# Two conductances for one leak signal

## Statement

**System.** A sealed MEMS pressure-sensor package has a cavity of volume $V$ and a leak of conductance $C$ for helium, the test gas. The test has three stages.

1. Exposure: the package sits in helium at partial pressure $p_E$ for a time $t_1$. The cavity holds no helium at the start.
2. Dwell: the package sits in helium-free surroundings for a time $t_2$.
3. Reading: a detector collects all the helium that leaves the cavity at that instant.

**Conventions.**

- $p$ is the helium partial pressure in the cavity.
- $C$ is a volume per time.
- $Q$ is the throughput, a pressure times a volume per time. At temperature $T$ it equals $k_BT$ times the number of molecules that leave per unit time.
- $k=C/V$ is the escape rate and $1/k$ the escape time.
- $t_1$, $t_2$, $p_E$ and $V$ are positive and fixed. $C$ is the unknown.

**Leak model.** The leak is a set of parallel paths, each so narrow that molecules in it meet the walls and not each other at every pressure of the test. The flow is then molecular: $C$ does not depend on pressure, and helium passes independently of other gases. A larger $C$ means more such paths, not wider ones.

**Result.**

$$Q(C)=C\,p_E\left[1-e^{-Ct_1/V}\right]e^{-Ct_2/V}$$

$Q(C)$ has a single maximum $Q_{\max}$, at a conductance $C_*$ with

$$1<\frac{C_*t_2}{V}<2.$$

For a reading $Q_0$:

- $0<Q_0<Q_{\max}$: exactly two conductances, $C_-<C_*<C_+$.
- $Q_0=Q_{\max}$: one conductance, $C_*$.
- $Q_0>Q_{\max}$: none.

## Route 1: pressure balance and curvature

### Exposure

The helium content of the cavity, in pressure-volume units, is $pV$. It changes by the net flow through the leak:

$$V\frac{dp}{dt}=C(p_E-p),\qquad p(0)=0.$$

Divide by $V$ and multiply by $e^{kt}$:

$$\frac{d}{dt}\left(p\,e^{kt}\right)=k\,p_E\,e^{kt}.$$

Integrate from $0$ to $t_1$:

$$p(t_1)\,e^{kt_1}=p_E\left(e^{kt_1}-1\right)
\quad\Rightarrow\quad
p(t_1)=p_E\left(1-e^{-kt_1}\right).$$

### Dwell

The outside helium pressure is now zero:

$$V\frac{dp}{dt}=-Cp
\quad\Rightarrow\quad
p(t_1+t_2)=p(t_1)\,e^{-kt_2}.$$

### Reading

The throughput into helium-free surroundings is $Q=Cp$. Hence

$$Q=C\,p_E\left(1-e^{-kt_1}\right)e^{-kt_2},\qquad k=\frac CV.$$

This is the first part of the result.

### Scaled form

Set

$$x=\frac{Ct_2}{V},\qquad r=\frac{t_1}{t_2}.$$

Then

$$Q=\frac{p_EV}{t_2}\,g(x),\qquad g(x)=x\left(1-e^{-rx}\right)e^{-x}.$$

Since $x$ is proportional to $C$, counting conductances means counting the solutions $x>0$ of $g(x)=q$, with $q=Q_0t_2/(p_EV)$.

### One maximum

$g$ is positive for $x>0$, so its logarithm exists and has the same rising and falling intervals:

$$L(x)=\ln g=\ln x+\ln\left(1-e^{-rx}\right)-x.$$

First derivative:

$$L'(x)=\frac1x+\frac{r}{e^{rx}-1}-1.$$

Second derivative:

$$L''(x)=-\frac1{x^2}-\frac{r^2e^{rx}}{\left(e^{rx}-1\right)^2}<0.$$

So $L'$ falls strictly. Its ends are

$$L'\to+\infty\ \ (x\to0),\qquad L'\to-1\ \ (x\to\infty).$$

It therefore has exactly one zero, $x_*$. $g$ rises strictly below $x_*$ and falls strictly above it.

### Two solutions

The ends of $g$:

- $x\to0$: $g\to0$, because $x\to0$ and the other two factors are below one.
- $x\to\infty$: $0<g<xe^{-x}\to0$.

On $(0,x_*)$ the continuous function $g$ climbs strictly from $0$ to $g(x_*)$. It takes each value in between once. On $(x_*,\infty)$ it descends strictly from $g(x_*)$ to $0$ and takes each of these values once more. Every $q$ with $0<q<g(x_*)$ thus has exactly two solutions.

### Where the maximum lies

At the maximum,

$$\frac1{x_*}+\frac{r}{e^{rx_*}-1}=1.$$

The second term is positive, so $1/x_*<1$. From $e^y>1+y$ for $y>0$, the second term is below $1/x_*$, so $1<2/x_*$. Together

$$1<x_*<2,$$

which is the stated bracket for $C_*$. Route 1 is complete.

## Route 2: counting molecules by age

No pressure balance is used here. Molecules are counted one by one, each labelled by the time since it entered.

### One-way rates

A gas of number density $n$ and mean molecular speed $\bar v$ strikes an opening of area $A$ at the rate $n\bar vA/4$. Let a fraction $w$ of these molecules pass through the path. The one-way rate is $nC$ with

$$C=\tfrac14\,\bar v\,wA,$$

summed over the parallel paths. At equal temperature and density on both sides the gas is in equilibrium and the two one-way rates are equal. So the same $C$ holds for both directions.

**Inward.** Outside, $n=p_E/(k_BT)$. During exposure molecules enter at the constant rate

$$\frac{p_EC}{k_BT}.$$

**Outward.** One molecule that roams the whole cavity contributes the density $1/V$. Its chance to escape in a short time $\delta$ is $C\delta/V=k\delta$.

### Survival

Let the escape chance in each short interval be independent of the past. Split an age $u$ into $n$ equal intervals. The chance of still being inside is

$$S(u)=\lim_{n\to\infty}\left(1-\frac{ku}{n}\right)^n=e^{-ku}.$$

### Count at the reading

A molecule that entered at the end of exposure has age $t_2$ at the reading. One that entered at the start has age $t_1+t_2$. The expected number still inside is

$$N=\frac{p_EC}{k_BT}\int_{t_2}^{t_1+t_2}e^{-ku}\,du.$$

A molecule that leaves during exposure and enters again counts as a new entry, since the inward rate covers every inward crossing. During the dwell nothing enters.

The molecules leave at the rate $kN$. Multiply by $k_BT$ and use $C=kV$:

$$Q=p_EV\,k^2J(k),\qquad J(k)=\int_{t_2}^{t_1+t_2}e^{-ku}\,du.$$

The integral is

$$J=\frac{e^{-kt_2}-e^{-k(t_1+t_2)}}{k}=\frac{\left(1-e^{-kt_1}\right)e^{-kt_2}}{k},$$

so that

$$Q=p_EVk\left(1-e^{-kt_1}\right)e^{-kt_2}
=C\,p_E\left[1-e^{-Ct_1/V}\right]e^{-Ct_2/V}.$$

The two powers of $k$ have separate origins: one from getting in, one from getting out.

### Slope of the signal in terms of age

Define the mean age of the helium still inside:

$$\langle u\rangle=\frac{\int_{t_2}^{t_1+t_2}u\,e^{-ku}\,du}{\int_{t_2}^{t_1+t_2}e^{-ku}\,du}.$$

Since $dJ/dk=-\langle u\rangle J$,

$$\frac{d\ln Q}{d\ln k}=2-k\langle u\rangle.$$

The signal rises with conductance while the mean age is below two escape times. It falls once the mean age is above two escape times.

### The scaled mean age grows with conductance

Put $v=ku$, $a=kt_2$, $b=k(t_1+t_2)$. Then

$$m\equiv k\langle u\rangle=\frac{M}{Z},\qquad
M=\int_a^b v\,e^{-v}\,dv,\qquad
Z=\int_a^b e^{-v}\,dv.$$

$m$ is an average of $v$ over $[a,b]$ with positive weight, so $a<m<b$. Differentiate with respect to each limit:

$$\frac{\partial m}{\partial b}=\frac{b\,e^{-b}Z-M\,e^{-b}}{Z^2}=\frac{e^{-b}(b-m)}{Z}>0,$$

$$\frac{\partial m}{\partial a}=\frac{-a\,e^{-a}Z+M\,e^{-a}}{Z^2}=\frac{e^{-a}(m-a)}{Z}>0.$$

Both limits are proportional to $k$:

$$\frac{dm}{dk}=t_2\frac{\partial m}{\partial a}+(t_1+t_2)\frac{\partial m}{\partial b}>0.$$

From $a<m<b$ it also follows that $m\to0$ for $k\to0$ and $m\to\infty$ for $k\to\infty$. So $m$ passes the value two exactly once, at some $k_*$.

### Two solutions

$Q$ rises strictly for $k<k_*$ and falls strictly for $k>k_*$. In the integral $J$ the integrand is at most $e^{-kt_2}$, hence

$$0<Q\le p_EV\,t_1\,k^2e^{-kt_2}.$$

The right side vanishes for $k\to0$ and for $k\to\infty$. Each level between $0$ and $Q_{\max}$ is crossed once on the way up and once on the way down. With $C=kV$, there are exactly two conductances.

### Where the maximum lies

Integration by parts gives $M=ae^{-a}-be^{-b}+Z$, so

$$m=1+kt_2-\frac{kt_1}{e^{kt_1}-1}.$$

The last fraction lies between 0 and 1 because $e^y-1>y$. Hence $kt_2<m<1+kt_2$. At $k_*$ the mean age is two escape times, so $1<k_*t_2<2$, the stated bracket. Route 2 is complete.

**Cross-check.** The slope of Route 2 is $2-k\langle u\rangle=1-kt_2+kt_1/(e^{kt_1}-1)$. With $x=kt_2$ and $r=t_1/t_2$ it equals $x\,L'(x)$ of Route 1.

## What each route assumes

**Both routes**

- Constant temperature, cavity volume and conductance through all three stages.
- Constant $p_E$ during exposure, no helium in the cavity before it, none outside after it.
- No helium stored in or released from walls and seals.
- $t_2>0$. For $t_2=0$ the signal is $Cp_E(1-e^{-Ct_1/V})$. Both $C$-dependent factors rise with $C$ and the product grows without bound, so each positive reading has one conductance.

**Route 1**

- The helium is an ideal gas with one uniform partial pressure in the cavity.
- The net flow is proportional to the difference of partial pressures. The balance needs no molecular picture of why this holds.
- The count of solutions rests on the closed form of $Q$ and the sign of a second derivative.

**Route 2**

- Molecules move independently, with the equilibrium rate of wall impacts.
- Escape has no memory: each molecule samples the whole cavity before it leaves, whatever its age.
- The reading equals the expected rate of escape.
- The count of solutions rests on a scaled mean age $k\langle u\rangle$ that grows with $k$. Constant $p_E$ enters here too: it gives all entry times equal weight, which leaves $e^{-v}$ as the sole weight in $m$.

## Numbers for a small cavity

Model test: $V$ = 1 mm³, $p_E$ = 5 × 10⁵ Pa, $t_1$ = 7200 s, $t_2$ = 3600 s. The made-up reading is $Q_0$ = 10⁻⁹ Pa m³/s.

**Maximum.** The condition for $x_*$ in Route 1 with $r$ = 2 gives $x_*$ = 1.23. Then

- $C_*$ = 3.42 × 10⁻¹³ m³/s,
- $Q_{\max}$ = 4.57 × 10⁻⁸ Pa m³/s.

The reading lies below $Q_{\max}$, so two conductances fit it. Solving $g(x)=q$ on either side of $x_*$ gives the table.

| Quantity | Small leak | Large leak |
|---|---|---|
| $C$ in m³/s | 1.78 × 10⁻¹⁴ | 1.91 × 10⁻¹² |
| Escape time $V/C$ in s | 5.63 × 10⁴ | 525 |
| Filling $1-e^{-Ct_1/V}$ | 0.120 | 1.00 |
| Retention $e^{-Ct_2/V}$ | 0.938 | 0.00105 |
| $Q$ at the reading in Pa m³/s | 1.00 × 10⁻⁹ | 1.00 × 10⁻⁹ |

The conductances differ by a factor of 107. The small leak fills the cavity to less than a fifth of the outside pressure and keeps more than nine tenths of that filling through the dwell. The large leak fills almost completely and keeps less than a hundredth of its helium until the reading.

Which conductances give the reading $Q_0$? The plot shows $Q(C)$ with $V$ = 1 mm³, $p_E$ = 5 × 10⁵ Pa, $t_1$ = 7200 s and $t_2$ = 3600 s held fixed. The curve meets the level $Q_0$ once on its rising side, at $C_-$, and once on its falling side, at $C_+$.

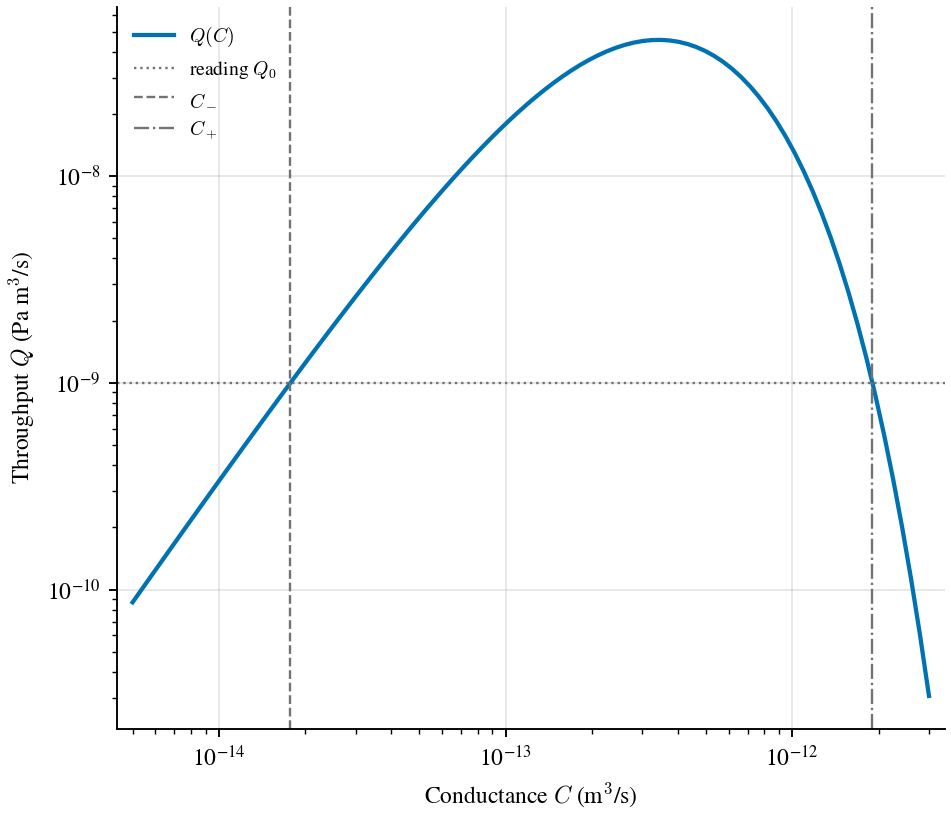

**Consequence for a pass limit.** By the rise and fall of $Q$, the rule "pass if $Q\le Q_0$" accepts every $C\le C_-$ and also every $C\ge C_+$. A pass alone does not bound the leak from above.

**A floor for both candidates.** From $1-e^{-y}<y$ and $e^{-kt_2}<1$,

$$Q_0<\frac{p_Et_1C^2}{V}
\quad\Rightarrow\quad
C>\sqrt{\frac{Q_0V}{p_Et_1}}.$$

Here the floor is 1.67 × 10⁻¹⁴ m³/s.

## Choosing between the two

**By a prior bound.** Since $1<C_*t_2/V<2$:

- a separate test that shows $Ct_2/V\le1$ selects $C_-$;
- a separate test that shows $Ct_2/V\ge2$ selects $C_+$.

In the model test $V/t_2$ = 2.78 × 10⁻¹³ m³/s.

**By a second reading.** Leave the package in helium-free surroundings for a further time $\Delta$ and read again. The dwell is now $t_2+\Delta$, and the exposure factor is unchanged:

$$\frac{Q(t_2+\Delta)}{Q(t_2)}=e^{-C\Delta/V}
\quad\Rightarrow\quad
C=\frac V\Delta\,\ln\frac{Q(t_2)}{Q(t_2+\Delta)}.$$

The ratio falls strictly with $C$, so it belongs to one conductance. It contains neither $p_E$ nor $t_1$.

For $\Delta$ = 1800 s the model predicts

- small leak: 9.69 × 10⁻¹⁰ Pa m³/s,
- large leak: 3.24 × 10⁻¹¹ Pa m³/s.

The first reading leaves the pair $C_-$, $C_+$; the second identifies the member that is present.